\section*{Explicit time-step limit for phase-field ferroelectric relaxation}

\subsection*{1. Model, scheme, claim}

\textbf{Free energy.} A scalar polarisation $P(\mathbf r,t)$ along the polar axis, in $D$ dimensions, has
\begin{equation}
F[P]=\int d^Dr\left[-\frac a2P^2+\frac b4P^4+\frac g2|\nabla P|^2\right],\qquad a,b,g>0 .
\label{eq:F}
\end{equation}
Long-range electric and elastic fields are left out. For $D=2$, $F$ is an energy per unit length along the third direction.

\textbf{Relaxation.} With a constant kinetic coefficient $M>0$,
\begin{equation}
\frac{\partial P}{\partial t}=-M\frac{\delta F}{\delta P}=M\left(aP-bP^3+g\nabla^2P\right).
\label{eq:tdgl}
\end{equation}

\textbf{Grid.} Points $\mathbf r=h\mathbf n$ with integer $\mathbf n=(n_1,\dots,n_D)$; step $h$ in every direction; periodic with $N$ points per direction, $N$ even, $N\ge4$. With $\mathbf e_i$ the unit step along direction $i$, central differences give
\begin{equation}
(Lp)_{\mathbf n}=\frac1{h^2}\sum_{i=1}^D\left(p_{\mathbf n+\mathbf e_i}+p_{\mathbf n-\mathbf e_i}-2p_{\mathbf n}\right).
\label{eq:L}
\end{equation}

\textbf{Forward Euler.} With time step $\Delta t$ and $\tau=M\Delta t$,
\begin{equation}
P^{m+1}=P^m+\tau\left[aP^m-b(P^m)^3+gLP^m\right].
\label{eq:euler}
\end{equation}

\textbf{Definition.} The scheme is linearly stable about a uniform state $P_0=\pm\sqrt{a/b}$ if every perturbation $p^m$ of that state tends to zero for $m\to\infty$ under the linearised map.

\textbf{Claim.} The scheme is linearly stable about $P_0$ if and only if
\begin{equation}
\Delta t<\frac{2}{M\Lambda},\qquad \Lambda=2a+\frac{4Dg}{h^2}.
\label{eq:claim}
\end{equation}

\subsection*{2. Route A: amplification factor of plane waves}

\textbf{Step 1: linearise the map.} Put $P^m=P_0+p^m$ in (\ref{eq:euler}). The uniform part vanishes because $aP_0=bP_0^3$. The local term has slope
\begin{equation}
a-3bP_0^2=a-3a=-2a ,
\end{equation}
so to first order
\begin{equation}
p^{m+1}=p^m-\tau\left(2a\,p^m-gLp^m\right).
\label{eq:lin}
\end{equation}

\textbf{Step 2: insert a plane wave.} Take $p^m_{\mathbf n}=G^m e^{ih\mathbf q\cdot\mathbf n}$ with $q_i=2\pi k_i/(Nh)$ and $k_i=0,\dots,N-1$. These $N^D$ waves form a basis of all grid functions. Along direction $i$ the stencil gives
\begin{equation}
\frac{e^{iq_ih}+e^{-iq_ih}-2}{h^2}=-\frac{4}{h^2}\sin^2\frac{q_ih}{2}.
\end{equation}
(In the exponents the factor $i$ is the imaginary unit; as a subscript it labels the direction.) Hence
\begin{equation}
G(\mathbf q)=1-\tau\left[2a+\frac{4g}{h^2}S(\mathbf q)\right],\qquad S(\mathbf q)=\sum_{i=1}^D\sin^2\frac{q_ih}{2}.
\label{eq:G}
\end{equation}

\textbf{Step 3: demand decay of every wave.} $G$ is real, and the waves evolve independently. Stability is therefore equivalent to $-1<G(\mathbf q)<1$ for all $\mathbf q$.
\begin{itemize}
\item Upper bound: the bracket in (\ref{eq:G}) is at least $2a>0$, so $G<1$ for every $\Delta t>0$.
\item Lower bound: $G$ falls as $S$ grows, and $S\le D$. The value $S=D$ is reached at $q_ih=\pi$ for all $i$, that is $k_i=N/2$, which is on the grid because $N$ is even.
\end{itemize}
The condition is thus
\begin{equation}
1-\tau\left(2a+\frac{4Dg}{h^2}\right)>-1 ,
\end{equation}
which is (\ref{eq:claim}). The critical wave is the checkerboard. Its factor is
\begin{equation}
G_{\min}=1-2s,\qquad s=\frac{\Delta t}{2/(M\Lambda)} ,
\label{eq:s}
\end{equation}
so beyond the limit it changes sign from site to site and from step to step while it grows.

\subsection*{3. Route B: descent of the discrete energy}

Steps 1--5 use no Fourier modes and no spectrum.

\textbf{Step 1: discrete energy.} Define
\begin{equation}
F_h=h^D\sum_{\mathbf n}\left[-\frac a2P_{\mathbf n}^2+\frac b4P_{\mathbf n}^4+\frac{g}{2h^2}\sum_{i=1}^D(P_{\mathbf n+\mathbf e_i}-P_{\mathbf n})^2\right].
\end{equation}
Each $P_{\mathbf n}$ occurs in two squares per direction, so $h^{-D}\partial F_h/\partial P_{\mathbf n}=-aP_{\mathbf n}+bP_{\mathbf n}^3-g(LP)_{\mathbf n}$. Scheme (\ref{eq:euler}) is therefore gradient descent on $F_h$.

\textbf{Step 2: quadratic part.} With $P=P_0+p$, the local energy density changes by $ap^2+bP_0p^3+bp^4/4$. To second order $F_h$ rises by $h^DE(p)$, where
\begin{equation}
E(p)=a\sum_{\mathbf n}p_{\mathbf n}^2+\frac{g}{2h^2}\sum_{\mathbf n,i}(p_{\mathbf n+\mathbf e_i}-p_{\mathbf n})^2 .
\label{eq:E}
\end{equation}
Let $r_{\mathbf n}=\partial E/\partial p_{\mathbf n}$. The linearised step is $p'=p-\tau r$.

\textbf{Step 3: energy change in one step.} $E$ is a quadratic form, so $E(p+q)=E(p)+r\cdot q+E(q)$. With $q=-\tau r$,
\begin{equation}
E(p')-E(p)=-\tau|r|^2+\tau^2E(r).
\label{eq:dE}
\end{equation}

\textbf{Step 4: bound $E(r)$.} Use $(x-y)^2=2x^2+2y^2-(x+y)^2$ on each bond. Every site belongs to $2D$ bonds, hence
\begin{equation}
\sum_{\mathbf n,i}(r_{\mathbf n+\mathbf e_i}-r_{\mathbf n})^2=4D|r|^2-\sum_{\mathbf n,i}(r_{\mathbf n+\mathbf e_i}+r_{\mathbf n})^2\le4D|r|^2 .
\label{eq:bond}
\end{equation}
Therefore $E(r)\le\left(a+2Dg/h^2\right)|r|^2=\frac12\Lambda|r|^2$, and (\ref{eq:dE}) becomes
\begin{equation}
E(p')\le E(p)-\tau\left(1-\frac{\tau\Lambda}{2}\right)|r|^2 .
\label{eq:drop}
\end{equation}

\textbf{Step 5: the limit is sufficient.} Since $E$ is homogeneous of degree two, $r\cdot p=2E(p)$. The Cauchy--Schwarz inequality and $E(p)\ge a|p|^2$ give
\begin{equation}
2E(p)\le|r||p|\le|r|\sqrt{E(p)/a}\quad\Rightarrow\quad|r|^2\ge4aE(p).
\end{equation}
For $0<\tau<2/\Lambda$ the bracket in (\ref{eq:drop}) is positive, so
\begin{equation}
E(p')\le\rho E(p),\qquad\rho=1-4a\tau\left(1-\frac{\tau\Lambda}{2}\right)<1 .
\label{eq:rho}
\end{equation}
The subtracted term is at most $2a/\Lambda<1$, reached at $\tau=1/\Lambda$, so $\rho>0$. The energy falls at least geometrically, and $a|p|^2\le E(p)$ forces $p\to0$.

\textbf{Step 6: the limit is necessary.} Take $c_{\mathbf n}=(-1)^{n_1+\dots+n_D}$, which fits the periodic grid because $N$ is even. All $2D$ neighbours of a site carry the value $-c_{\mathbf n}$, so
\begin{equation}
(Lc)_{\mathbf n}=\frac{D(-1-1-2)}{h^2}c_{\mathbf n}=-\frac{4D}{h^2}c_{\mathbf n},\qquad r=2ac-gLc=\Lambda c .
\end{equation}
One step multiplies $c$ by $1-\tau\Lambda$. For $\tau\ge2/\Lambda$ this factor is at most $-1$, and the perturbation does not decay. With Step 5 this proves (\ref{eq:claim}).

\subsection*{4. What each route assumes}

\textbf{Both routes:} constant $M$, $a$, $b$, $g$; local energy (\ref{eq:F}); stencil (\ref{eq:L}); small perturbations of a uniform $P_0$.

\textbf{Route A:}
\begin{itemize}
\item Needs coefficients that are the same at every site and periodic boundaries, so that plane waves evolve independently.
\item Needs no energy: it works on the linearised map itself.
\item Needs even $N$ for the equality $S=D$. For odd $N$ the nearest wave has $k_i=(N-1)/2$, and $4D$ in (\ref{eq:claim}) is replaced by $4D\cos^2[\pi/(2N)]$. Condition (\ref{eq:claim}) is then sufficient but not necessary.
\end{itemize}

\textbf{Route B:}
\begin{itemize}
\item Needs the step to be gradient descent on a quadratic energy with $E(p)\ge a|p|^2$.
\item Needs at most $2D$ bonds per site for sufficiency. Free boundaries remove bonds, hence non-negative terms from $E(r)$, and (\ref{eq:drop}) survives.
\item Needs the checkerboard to fit the periodic grid for necessity.
\end{itemize}

\subsection*{5. From the uniform domain to the stripe}

Let $Q_{\mathbf n}$ be a stationary stripe pattern on the grid with $|Q_{\mathbf n}|\le|P_0|$. Linearising about it replaces $2a$ by the local curvature $-a+3bQ_{\mathbf n}^2\le2a$. The operator $B=(-a+3bQ^2)-gL$ is symmetric, and (\ref{eq:bond}) gives
\begin{equation}
r\cdot Br\le\Lambda|r|^2 .
\end{equation}
Every eigenvalue $\beta$ of $B$ obeys $\beta\le\Lambda$. Under (\ref{eq:claim}) the Euler factor $1-\tau\beta$ then stays above $-1$. If $B$ is also positive definite, each factor lies below $1$, and the scheme is linearly stable about the stripe.

\subsection*{6. Numbers for a two-dimensional PbTiO$_3$ stripe grid}

\textbf{Inputs.} The plane contains the wall normal (short axis) and the polar axis. Compiled lattice constants of tetragonal PbTiO$_3$ at 300 K (Wikipedia) are $\ell_a=$ 3.904 \AA{} and $\ell_c=$ 4.152 \AA. The energy and kinetic coefficients are assumed model parameters: $a=$ 4 × 10⁸ V\,m/C, $g=$ 10⁻¹⁰ V\,m$^3$/C, $M=$ 1000 C/(V\,m\,s). The time steps below are the model's. The coefficient $b$ sets $P_0$ but drops out of the limit.

\textbf{Square grid.} For $D=2$ the two parts of $\Lambda$ are $2a$ and $8g/h^2$:

\begin{center}
\begin{tabular}{cccc}
$h$ & $h$ (nm) & $(8g/h^2)/(2a)$ & limit of $\Delta t$ (ps)\\
\hline
$\ell_a$ & 0.390 & 6.56 & 0.331\\
$2\ell_a$ & 0.781 & 1.64 & 0.947\\
$4\ell_a$ & 1.56 & 0.410 & 1.77
\end{tabular}
\end{center}

The parts are equal at $h_*=2\sqrt{g/a}=$ 1 nm. At $h=\ell_a<h_*$ the gradient part is the larger one. Two limits follow from (\ref{eq:claim}):
\begin{equation}
\Delta t<\frac{h^2}{4Mg}\quad(h\to0),\qquad \Delta t<\frac1{Ma}\quad(h\to\infty).
\end{equation}
The second is 2.50 ps here.

The plot below shows the limit (\ref{eq:claim}) on the square grid with $D=2$ against $h$, together with its two limiting forms, for fixed $a=$ 4 × 10⁸ V\,m/C, $g=$ 10⁻¹⁰ V\,m$^3$/C and $M=$ 1000 C/(V\,m\,s). The limiting forms cross at $h_*=$ 1 nm, where the full limit is half of either one. Below $h_*$ the limit approaches the $h^2$ law, and above it levels off towards $1/(Ma)$.

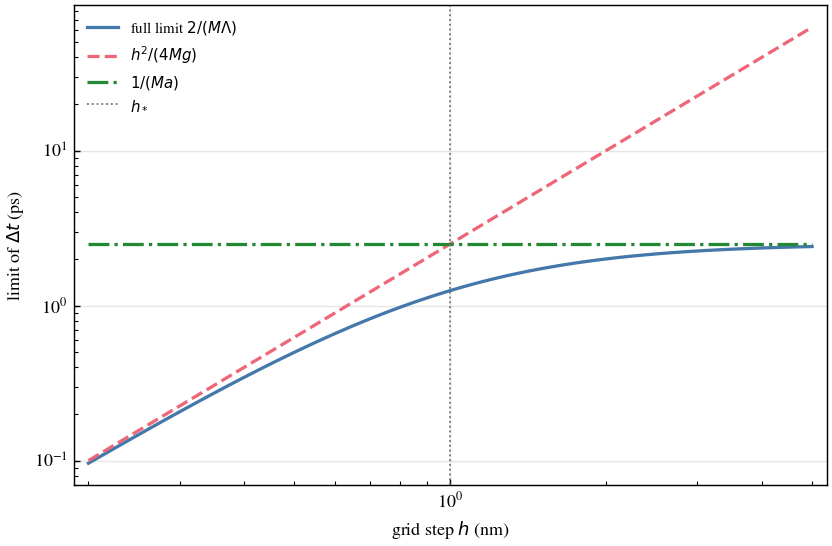

\textbf{One grid point per unit cell.} With steps $\ell_a$ across the wall and $\ell_c$ along the polar axis, each direction in (\ref{eq:G}) keeps its own $h_i$, and
\begin{equation}
\Delta t<\frac{2}{M\left[2a+4g\left(\ell_a^{-2}+\ell_c^{-2}\right)\right]} ,
\end{equation}
which is 0.348 ps.

\textbf{Crossing the limit.} Take $s=$ 1.05 in (\ref{eq:s}). The checkerboard is multiplied by −1.10 per step. After 50 steps of the linearised map its amplitude has grown by a factor 117.